# Mixed DMC derivative: Reynolds and variational-drift approximations

## 1. Premises and notation

Atomic units. The Hamiltonian depends on a real parameter $\lambda$:

$$H=-\tfrac12\nabla^2+V(\mathbf R;\lambda).$$

Assumptions:

- $H$ is self-adjoint. Its ground state $\Phi>0$ is nondegenerate, with energy $E$ and a gap $\Delta>0$ to the rest of the spectrum.
- The trial function $\Psi>0$ is real and square integrable. Neither function has nodes.
- $\Phi$, $\Psi$ and $E$ are differentiable in $\lambda$, averages may be differentiated under the integral, and surface terms vanish in the integrations by parts.

The symbol $\partial$ is the total derivative $d/d\lambda$ at fixed $\mathbf R$. It includes any dependence of the parameters of $\Psi$ on $\lambda$. Define

$$E_L=\frac{H\Psi}{\Psi},\quad A=\partial E_L,\quad g=\partial\ln\Psi,\quad h=\partial\ln\Phi,\quad u=\frac{\Phi}{\Psi},\quad \mathbf w=\nabla\ln u .$$

$\langle X\rangle$ is the average over the normalised mixed density $f\propto\Psi\Phi$. $\langle X\rangle_{\Phi^2}$ is the average over the normalised density $\propto\Phi^2$.

## 2. The exact mixed derivative

Since $H$ is self-adjoint and $H\Phi=E\Phi$,

$$\langle E_L\rangle=\frac{\int\Phi H\Psi}{\int\Phi\Psi}=E .$$

Differentiate the quotient $\int\Psi\Phi E_L/\int\Psi\Phi$. The density contributes $\partial(\Psi\Phi)=\Psi\Phi\,(g+h)$, and the denominator contributes $-E\langle g+h\rangle$. Hence

$$\boxed{\;\partial E=\langle A\rangle+\langle (E_L-E)(g+h)\rangle\;}$$

A constant added to $g$ or $h$ has no effect, because $\langle E_L-E\rangle=0$. Normalisation of $\Psi$ and $\Phi$ is therefore irrelevant. The function $h$ is unknown in a simulation, so it must be replaced.

## 3. Reynolds approximation

Set $h\to g$:

$$D_R=\langle A\rangle+2\langle(E_L-E)g\rangle .$$

**Lemma.** For a smooth function $q$,

$$\langle(E_L-E)q\rangle=-\tfrac12\langle\mathbf w\cdot\nabla q\rangle .$$

*Proof.* Subtract $q\Psi(H-E)\Phi=0$. The potential cancels:

$$\int q\,[\Phi(H-E)\Psi-\Psi(H-E)\Phi]=-\tfrac12\int q\,\nabla\cdot(\Phi\nabla\Psi-\Psi\nabla\Phi).$$

Integrate by parts and use $\Phi\nabla\Psi-\Psi\nabla\Phi=-\Psi\Phi\,\mathbf w$. Division by $\int\Psi\Phi$ gives the lemma. $\square$

Subtracting the exact derivative from $D_R$ and using $\nabla(h-g)=\partial\mathbf w$,

$$D_R-\partial E=\langle(E_L-E)(g-h)\rangle=\tfrac12\langle\mathbf w\cdot\partial\mathbf w\rangle .$$

If $\mathbf w$ and $\partial\mathbf w$ are both of order $\epsilon$, the bias is of order $\epsilon^2$. If $\partial\mathbf w$ is not small, the bias is of first order in $\mathbf w$.

## 4. Variational-drift approximation

**Path form of the mixed density.** Write $H=H_0+E_L$, with $H_0=H-E_L$ and $H_0\Psi=0$. The kernel

$$P(x|y)=\Psi(x)\,\langle x|e^{-\tau H_0}|y\rangle\,\Psi(y)^{-1}$$

describes drift and diffusion with drift $\nabla\ln\Psi$. Symmetry of $H_0$ gives detailed balance:

$$P(x|y)\Psi^2(y)=P(y|x)\Psi^2(x).$$

Let $x_0$ be the present position of a walker and $x_j$ its ancestor $j$ steps earlier. By the Trotter formula, as $\tau\to0$ at fixed $T=k\tau$, stationarity of $f$ reads

$$f(x_0)=\int dx_1\cdots dx_k\prod_{j=1}^{k}\left[P(x_{j-1}|x_j)\,e^{-\tau(E_L(x_j)-E)}\right]f(x_k).$$

Insert $f=\Psi^2u$ up to a constant, and apply detailed balance from $x_k$ up to $x_0$. The integrand becomes the path density

$$\pi=\Psi^2(x_0)\prod_{j=1}^{k}\left[P(x_j|x_{j-1})\,e^{-\tau(E_L(x_j)-E)}\right]u(x_k).$$

Its logarithmic derivative is, up to a constant,

$$\partial\ln\pi=2g(x_0)-\tau\sum_{j=1}^kA(x_j)+\sum_{j=1}^k\partial\ln P(x_j|x_{j-1})+\partial\ln u(x_k).$$

Replacing $g+h$ by $\partial\ln\pi$ in the boxed formula, with averages over paths, leaves it exact.

**The approximation.** Drop the last two terms, which are the response of the drift-diffusion kernel and that of the oldest ancestor's factor $u$:

$$\boxed{\;D_T=\langle A\rangle+\Big\langle(E_L(x_0)-E)\Big[2g(x_0)-\tau\sum_{j=1}^kA(x_j)\Big]\Big\rangle\;}$$

For $k=0$ this is Reynolds' formula, $D_0=D_R$.

**Link to correlated sampling.** In Filippi–Umrigar correlated sampling, taken here without a coordinate warp, the paths for $\lambda$ are reused for $\lambda+\delta$ with weight

$$W_\delta=\frac{\Psi_\delta^2(x_0)}{\Psi^2(x_0)}\exp\Big\{-\tau\sum_{j=1}^k\left[E_{L,\delta}(x_j)-E_L(x_j)\right]\Big\}.$$

The energy estimate is $\langle W_\delta E_{L,\delta}\rangle/\langle W_\delta\rangle$. At $\delta=0$, $W_\delta=1$ and $dW_\delta/d\delta=2g(x_0)-\tau\sum_jA(x_j)$. The quotient rule then gives $D_T$.

## 5. What the history sum converges to

Take $\tau\to0$, so that $\tau\sum_j\to\int_0^Tds$. The joint density of a walker at $R$ and its ancestor at $R'$, a time $s$ earlier, is $f(R')$ times the importance-sampled propagator:

$$\frac{\Psi(R)\,\langle R|e^{-s(H-E)}|R'\rangle\,\Phi(R')}{\langle\Phi|\Psi\rangle}.$$

Since $(E_L-E)\Psi=(H-E)\Psi$, the history correlation is

$$C(s)=\frac{\langle\Phi|A\,e^{-s(H-E)}(H-E)|\Psi\rangle}{\langle\Phi|\Psi\rangle}.$$

The integrand is a total derivative in $s$:

$$\int_0^TC(s)\,ds=\langle A\rangle-M(T),\qquad M(T)=\frac{\langle\Phi|A\,e^{-T(H-E)}|\Psi\rangle}{\langle\Phi|\Psi\rangle}.$$

The two terms $\langle A\rangle$ cancel in $D_T$:

$$D_T=M(T)+2\langle(E_L-E)g\rangle .$$

**Projection time.** Normalise $\Phi$, let $Q=1-|\Phi\rangle\langle\Phi|$, and assume $A\Phi$ is square integrable. The $\Phi$ component of $\Psi$ contributes $\langle A\rangle_{\Phi^2}$ to $M(T)$. The Cauchy–Schwarz inequality bounds the rest:

$$|M(T)-\langle A\rangle_{\Phi^2}|\le e^{-\Delta T}\,\frac{\|QA\Phi\|\,\|Q\Psi\|}{\langle\Phi|\Psi\rangle}.$$

So $D_T$ converges on the time scale $1/\Delta$ to

$$D_\infty=\langle A\rangle_{\Phi^2}+2\langle(E_L-E)g\rangle .$$

**Remaining bias.** From $E_L=V-\tfrac12\nabla^2\ln\Psi-\tfrac12|\nabla\ln\Psi|^2$,

$$A=\partial V-\tfrac12\nabla^2g-\nabla\ln\Psi\cdot\nabla g .$$

Average over $\Phi^2$. The Hellmann–Feynman theorem gives $\langle\partial V\rangle_{\Phi^2}=\partial E$. Integration by parts turns $-\tfrac12\nabla^2g$ into $\nabla\ln\Phi\cdot\nabla g$. Therefore

$$\langle A\rangle_{\Phi^2}=\partial E+\langle\mathbf w\cdot\nabla g\rangle_{\Phi^2}.$$

The lemma with $q=g$ supplies the other term of $D_\infty$:

$$\boxed{\;D_\infty-\partial E=\langle\mathbf w\cdot\nabla g\rangle_{\Phi^2}-\langle\mathbf w\cdot\nabla g\rangle=\frac{\mathrm{Cov}(u,\mathbf w\cdot\nabla g)}{\langle u\rangle}\;}$$

The covariance is over $f$. The last equality uses $\langle X\rangle_{\Phi^2}=\langle uX\rangle/\langle u\rangle$. If $\ln u$ is a constant plus a term of order $\epsilon$, and $\nabla g$ is of order one, both entries of the covariance fluctuate at order $\epsilon$. The bias is then of order $\epsilon^2$.

**A case with nonzero limit bias.** Take $H=-\tfrac12d^2/dx^2+\tfrac12\omega^2x^2$, $\lambda=\omega$, $\Psi=e^{-ax^2/2}$ and $a'=da/d\omega$. Here $\mathbf w\cdot\nabla g=a'(\omega-a)x^2$, $\langle x^2\rangle_{\Phi^2}=1/(2\omega)$ and $\langle x^2\rangle=1/(a+\omega)$. Thus

$$D_\infty-\tfrac12=-\frac{a'(\omega-a)^2}{2\omega(a+\omega)} .$$

Convergence in $T$ is therefore not, by itself, convergence to $\partial E$.

## 6. Hydrogen-like ion with a wrong exponent

Fix a point nucleus of charge $Z$ and let $\lambda=Z$:

$$V=-\frac Zr,\qquad \Phi=e^{-Zr},\qquad E=-\frac{Z^2}{2},\qquad \Psi=e^{-\zeta r},\qquad \zeta'=\frac{d\zeta}{dZ},\qquad \zeta>0 .$$

Then

$$E_L=-\frac{\zeta^2}{2}+\frac{\zeta-Z}{r},\qquad A=-\zeta\zeta'+\frac{\zeta'-1}{r},\qquad g=-\zeta'r,\qquad h=-r .$$

The radial mixed density is proportional to $r^2e^{-(Z+\zeta)r}$, so $\langle1/r\rangle=(Z+\zeta)/2$. With $\mathbf w=(\zeta-Z)\hat{\mathbf r}$, the lemma gives $\langle(E_L-E)r\rangle=(Z-\zeta)/2$.

*Exact formula:*

$$-\zeta\zeta'+\frac{(\zeta'-1)(Z+\zeta)}2-\frac{(1+\zeta')(Z-\zeta)}2=-Z .$$

*Reynolds:* replace $1+\zeta'$ by $2\zeta'$ in the last term:

$$D_R=-Z+\tfrac12(Z-\zeta)(1-\zeta').$$

The bias vanishes for $\zeta'=1$ even if $\zeta\ne Z$, since then $g=h$.

*Variational drift, $T\to\infty$:* $\mathbf w\cdot\nabla g=\zeta'(Z-\zeta)$ is constant, so its covariance with $u$ is zero and

$$D_\infty=-Z=\partial E .$$

*Finite $T$:* let $m(T)=\langle\Phi|r^{-1}e^{-T(H-E)}|\Psi\rangle/\langle\Phi|\Psi\rangle$. Then $M(T)=-\zeta\zeta'+(\zeta'-1)m(T)$, and

$$D_T=-Z+(\zeta'-1)\,[m(T)-Z].$$

## 7. Growth of the variance

The joint density of Section 5, divided by $f(R)$, shows that an ancestral line followed backwards is a Markov process with generator

$$\mathcal L=\Phi^{-1}(E-H)\Phi=\tfrac12\nabla^2+\nabla\ln\Phi\cdot\nabla .$$

For the ion, with $W_s$ a standard Brownian motion independent of $r_0$, its radius obeys

$$dr=\left(\frac1r-Z\right)ds+dW_s .$$

Centre the history sum by subtracting $\langle A\rangle_{\Phi^2}$ from $A$. This leaves the mean of the estimator unchanged, because $\langle E_L-E\rangle=0$. Here $A-\langle A\rangle_{\Phi^2}=(\zeta'-1)(1/r-Z)$, so the history contribution of one walker is, up to sign,

$$Y_T=(E_L(r_0)-E)(\zeta'-1)\,[r_T-r_0-W_T].$$

**The radius stays bounded in mean square.** Put $x=Zr$ and $v=e^x-x$. Then

$$\mathcal Lv=Z^2\left[-\tfrac12e^x+\frac{e^x-1}{x}+1\right]\le Z^2\left[-\tfrac14v+1+\tfrac14e^4\right].$$

The inequality uses $(e^x-1)/x\le\tfrac14e^x+\tfrac14e^4$ (treat $x\ge4$ and $x<4$ separately) and $v\le e^x$. Hence the conditional mean of $v(r_T)$ is at most $v(r_0)+4+e^4$. Since $x^2\le2v$ and $\langle(E_L-E)^2v\rangle$ is finite, the part of $Y_T$ with $r_T-r_0$ has a bounded second moment.

**Linear term.** $W_T$ has variance $T$ and is independent of $r_0$. The cross term is $O(\sqrt T)$ by Cauchy–Schwarz. With $\langle r^{-2}\rangle=(Z+\zeta)^2/2$,

$$\langle(E_L-E)^2\rangle=\tfrac14(Z-\zeta)^2(Z+\zeta)^2,$$

$$\mathrm{Var}\,Y_T=\nu T+O(\sqrt T),\qquad \nu=\tfrac14(1-\zeta')^2(Z-\zeta)^2(Z+\zeta)^2 .$$

The other terms of the estimator do not depend on $T$ and have finite variance, so the whole single-walker variance has the same linear coefficient. Without centring, $Y_T$ gains a part $T\langle A\rangle_{\Phi^2}(E_L-E)$, whose variance grows as $T^2$ when $\langle A\rangle_{\Phi^2}\ne0$ and $\zeta\ne Z$.

## 8. Numerical illustration

**Reduction to a matrix.** Let $x=2Zr$ and expand $r\,e^{-T(H-E)}\Psi=\sum_nc_n(T)u_n$, up to a constant, in

$$u_n=x\,e^{-x/2}L_n^{(1)}(x),\qquad n=0,1,2,\dots$$

The Laguerre equation gives $(H-E)u_n=2Z^2(n/x)u_n$. With $\int_0^\infty u_mu_n\,dx/x=(n+1)\delta_{mn}$ and the Laguerre recurrence for $x L_n^{(1)}$, projection on $u_m$ yields

$$S\dot c=-Z^2Kc,\qquad K_{mn}=2n(n+1)\delta_{mn},$$

$$S_{mn}=(m+1)(n+1)\,[2\delta_{mn}-\delta_{m,n+1}-\delta_{m+1,n}].$$

The Laguerre generating function gives the initial vector

$$c_n(0)=t^n,\qquad t=\frac{\zeta-Z}{\zeta+Z}.$$

Since $\Phi$ corresponds to $u_0$, $m=Zc_0/(c_0-c_1)$. Row 0 of the evolution equation conserves $c_0-c_1=1-t$, so

$$m(T)=\frac{Z\,c_0(T)}{1-t},\qquad c(T)=e^{-Z^2T\,S^{-1}K}c(0).$$

**Values.** Take Li$^{2+}$, $Z=3$, with the assumed trial rule $\zeta=\kappa Z$, $\kappa=0.9$. Then $\zeta=2.70$ and $\zeta'=\kappa$. The gap is $\Delta=3Z^2/8=3.38$ hartree, and the projection time is $1/\Delta=0.296$ hartree$^{-1}$. The exact derivative is $-Z=-3$ hartree per unit charge. The matrix is truncated to 30 functions; a truncation to 24 changes none of the finite-$T$ biases below by more than one part in a thousand.

| $T=k\tau$ (hartree$^{-1}$) | $D_T$ (hartree) | $D_T-\partial E$ (hartree) |
|---|---|---|
| 0 (Reynolds) | -2.9850 | 0.0150 |
| 0.1 | -2.9927 | 0.00732 |
| 0.3 | -2.9972 | 0.00277 |
| 1 | -2.9998 | 1.79 × 10⁻⁴ |

The bias decreases from row to row. The price is the linear variance term, with coefficient $\nu=0.00731$ hartree$^3$ for the centred history sum: from the second to the last row, $\nu T$ rises from 7.31 × 10⁻⁴ to 0.00731 hartree$^2$.

The plot below shows the bias $D_T-\partial E$ against $T$ for $Z=3$ and $\kappa=0.9$, next to the Reynolds bias multiplied by $e^{-\Delta T}$. On the logarithmic scale the bias falls most steeply at small $T$, and it stays below the single exponential for all $T>0$ shown.

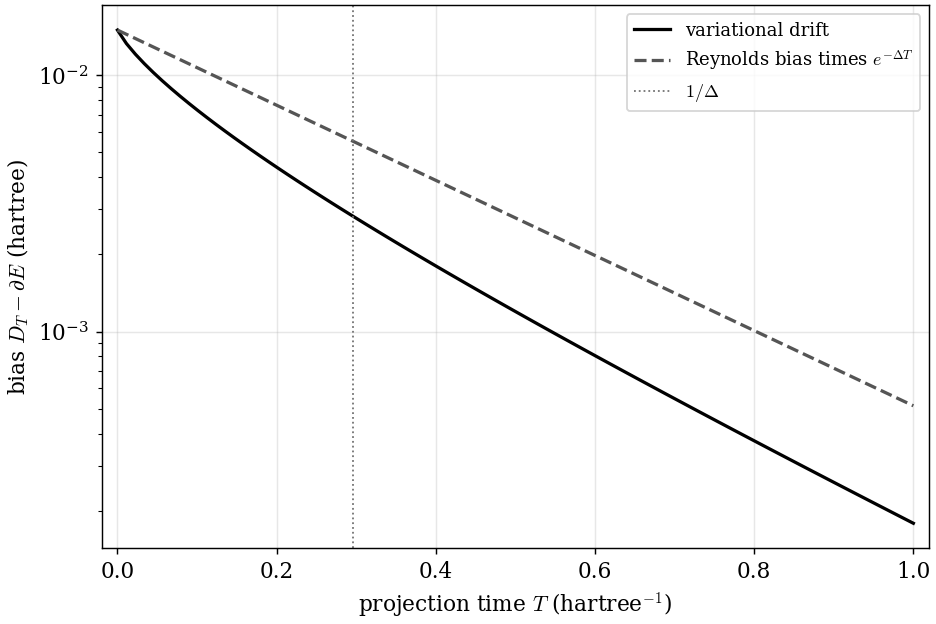

